The Anisimov–Zaanen–Andersen functional: U and J inferred from its basis dependence

1. Functional and potential

Take one site with L = 2l+1 orthonormal orbitals |m⟩ and collinear spins s = ±1 (↑, ↓). Kohn–Sham orbitals ψ_is with fillings f_i define the occupation matrices

n^s_mm′ = Σ_i f_i ⟨m|ψ_is⟩⟨ψ_is|m′⟩.

Notation: diagonal elements n_ms, electron number N = N↑ + N↓, moment M = N↑ − N↓, mean occupation n₀ = N/(2L), deviation δ_ms = n_ms − n₀. U is the on-site repulsion and J the exchange parameter; take K = U − J > 0.

The Anisimov–Zaanen–Andersen functional is E = E_LDA + ΔE, with

ΔE = (U/2) Σ_{m,m′,s} δ_ms δ_m′,−s + (K/2) Σ_{m≠m′,s} δ_ms δ_m′s.   (1)

The local-density energy E_LDA is evaluated with the total density and makes no reference to the |m⟩.

Differentiate with respect to n_ms at fixed n₀:

V_ms = U Σ_m′ δ_m′,−s + K Σ_{m′≠m} δ_m′s.   (2)

The dependence of n₀ on n_ms adds −(1/2L) Σ_{m,s} V_ms. This sum equals [LU + (L−1)K] Σ_{m,s} δ_ms = 0, so (2) is the full derivative. By the chain rule the Kohn–Sham Hamiltonian gains Σ_m V_ms |m⟩⟨m|.

Use Σ_m δ_ms = sM/2 and write the sum over m ≠ m′ as the full sum minus its diagonal:

ΔE = −JM²/4 − (K/2) Σ_{m,s} δ_ms²,   (3)

V_ms = −sJM/2 − Kδ_ms.   (4)

2. Basis dependence

N and M are traces, unchanged by a unitary mixing of the |m⟩. The sum of squared diagonal elements in (3) is not a trace. Replace it by one:

ΔE_inv = −JM²/4 − (K/2) Σ_s Tr (n^s − n₀)².

This form is invariant and equals ΔE when both occupation matrices are diagonal. Its potential is the matrix −sJM/2 − K(n^s − n₀). In a general basis the diagonal form carries a spurious excess

X = ΔE − ΔE_inv = (K/2) Σ_s Σ_{m≠m′} |n^s_mm′|² ≥ 0.   (5)

Put one electron in the normalised orbital Σ_m c_m|m⟩, with the other spin channel full or empty. Then |n_mm′|² = |c_m|²|c_m′|², and

X = (K/2)(1 − Σ_m |c_m|⁴).   (6)

For cos θ|1⟩ + sin θ|2⟩, use 1 − cos⁴θ − sin⁴θ = 2 cos²θ sin²θ:

X = K cos²θ sin²θ.   (7)

At a fixed state, the energy rises by up to K/4 through the choice of these two basis orbitals.

3. Model site and data

Assumed model of an Fe²⁺ site in FeO: l = 2, five majority electrons, empty minority e_g orbitals, and one minority t2g electron polarised along [111]. The orbital with that axis is

|a⟩ = (|xy⟩ + |yz⟩ + |zx⟩)/√3.

With P the projector on the three t2g orbitals, assume

n↑ = 1,   n↓ = p|a⟩⟨a| + (1 − p)P/3,   0 < p ≤ 1.

So N = 6, M = 4, n₀ = 3/5. The orbital polarisation p is unknown.

Two bases are used, with the same e_g orbitals:

Cubic: |xy⟩, |yz⟩, |zx⟩.
Trigonal: |a⟩, |e₁⟩ = (|yz⟩ − |zx⟩)/√2, |e₂⟩ = (2|xy⟩ − |yz⟩ − |zx⟩)/√6.

A calculation evaluates (1) and (2) in both bases for the same frozen Kohn–Sham orbitals, so E_LDA cancels from energy differences. The following readings are made up for the exercise and rounded. Their errors are independent standard deviations.

A = 1.38 ± 0.02 eV: cubic energy minus trigonal energy.
B = 4.58 ± 0.03 eV: V(e₁↓) − V(a↓), trigonal basis.
C = 7.67 ± 0.04 eV: V↓ − V↑, each averaged over the five orbitals.
G = 1.71 ± 0.04 eV: V(e_g↓) − V(xy↓), cubic basis.

Problem: find U, J and p, with errors, from A, B and C. Hold G back as a test.

4. Forward relations

Trigonal basis: n↓ is diagonal, with t2g occupations (1 + 2p)/3, (1 − p)/3, (1 − p)/3. Hence X = 0.

Any other basis of the t2g space: P stays diagonal, and the off-diagonal elements are p c_m c_m′*, where c_m = ⟨m|a⟩. So (6) and (7) acquire a factor p².

Cubic basis: |c_m|² = 1/3, and each minority t2g occupation is 1/3. The Cauchy–Schwarz inequality gives Σ|c_m|⁴ ≥ 1/3, so this basis has the largest excess among the t2g bases.

From (6) for A, and from (4) for the rest:

A = Kp²/3,   B = Kp,   C = M(J + K/5) = 4(J + K/5),   G = K/3.   (8)

The term K/5 in C comes from the orbital mean of δ_ms, which is sM/10.

5. Inversion

A is quadratic in p and B is linear, so together they separate p from K. C then separates U from J:

p = 3·A/B,   K = B²/(3·A),   J = C/4 − K/5,   U = C/4 + (4/5)·K.   (9)

The model requires A ≤ B/3, which the data satisfy.

6. Propagation of errors

Work to first order in the errors. Differentiate (9):

dp/p = dA/A − dB/B,   dK/K = 2 dB/B − dA/A,

dJ = dC/4 − dK/5,   dU = dC/4 + 4 dK/5.

Set α = σ_A/A and β = σ_B/B. Square and average; cross terms between different readings vanish, and K is independent of C:

(σ_p/p)² = α² + β²,   (σ_K/K)² = α² + 4β²,

σ_J² = σ_C²/16 + σ_K²/25,   σ_U² = σ_C²/16 + 16σ_K²/25.

Averaging products gives the covariances:

cov(K, p) = −Kp(α² + 2β²),   cov(U, J) = σ_C²/16 − 4σ_K²/25.

Results, as parameters of the model site:

p = 0.904 ± 0.014
K = 5.07 ± 0.10 eV
J = 0.904 ± 0.022 eV
U = 5.97 ± 0.08 eV

A, B and C supply 54%, 44% and 1.6% of the variance of U. The correlation coefficients, each a covariance divided by both standard deviations, are -0.95 for (K, p) and -0.83 for (U, J).

Derived quantities need the covariance. The relative variance of Kp²/3 is

(α² + 4β²) + 4(α² + β²) − 4(α² + 2β²) = α²,

which returns the error of A. Dropping the last term gives 5α² + 8β², an error of 0.052 eV in place of 0.02 eV.

7. Checks

Held-back reading. The fit predicts G = K/3 = 1.689 ± 0.033 eV. The reading minus the prediction is 0.021 eV, within its standard deviation √(σ_G² + σ_K²/9) = 0.052 eV.

Full polarisation. Setting p = 1 would require B = 3·A. The data give B − 3·A = 0.44 eV with standard deviation √(σ_B² + 9σ_A²) = 0.067 eV. The difference exceeds five standard deviations, so p = 1 is rejected.

The value of K required by reading A, 3·A/p², is compared with the value required by reading B, B/p, as p varies with both readings held at their central values. The curves cross at p = 0.904 and K = 5.07 eV, within the error of the value 3·G = 5.13 ± 0.12 eV from the held-back reading. At p = 1 they miss each other by B − 3·A = 0.44 eV.

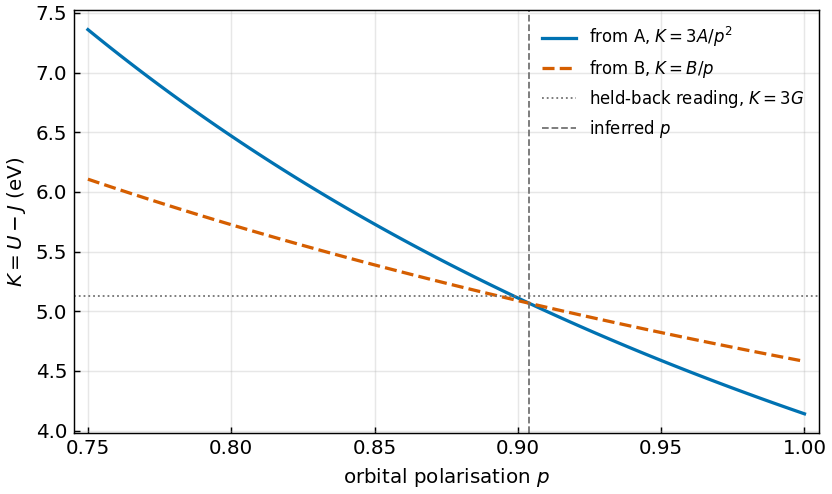

Misaligned basis. Suppose the trigonal run used |1⟩ = cos θ|a⟩ − sin θ|e₁⟩ and |2⟩ = sin θ|a⟩ + cos θ|e₁⟩ in place of |a⟩ and |e₁⟩. By (7) and (4) the readings become

A′ = (Kp²/3)(1 − (3/4) sin²2θ),   B′ = Kp cos 2θ.

Then (9) returns

K′/K = cos²2θ/(1 − (3/4) sin²2θ) = 1 − θ² + O(θ⁴).

An assumed tilt of 0.1 rad lowers the inferred K by 0.05 eV, less than σ_K.

8. Consequences

In the cubic basis the diagonal occupations do not depend on p. The correction (1) then gives no energy gain for polarising along [111], and (2) gives no splitting within t2g. The potential of ΔE_inv splits |a⟩ from the other two t2g orbitals by Kp = B in any basis.

Replace |a⟩ by |xy⟩ in n↓. The eigenvalues, and with them ΔE_inv, stay the same, but the cubic-basis excess drops to zero. In that basis the correction (1) therefore favours |xy⟩ over the [111] orbital by Kp²/3 = 1.38 eV, and this preference comes entirely from the choice of basis.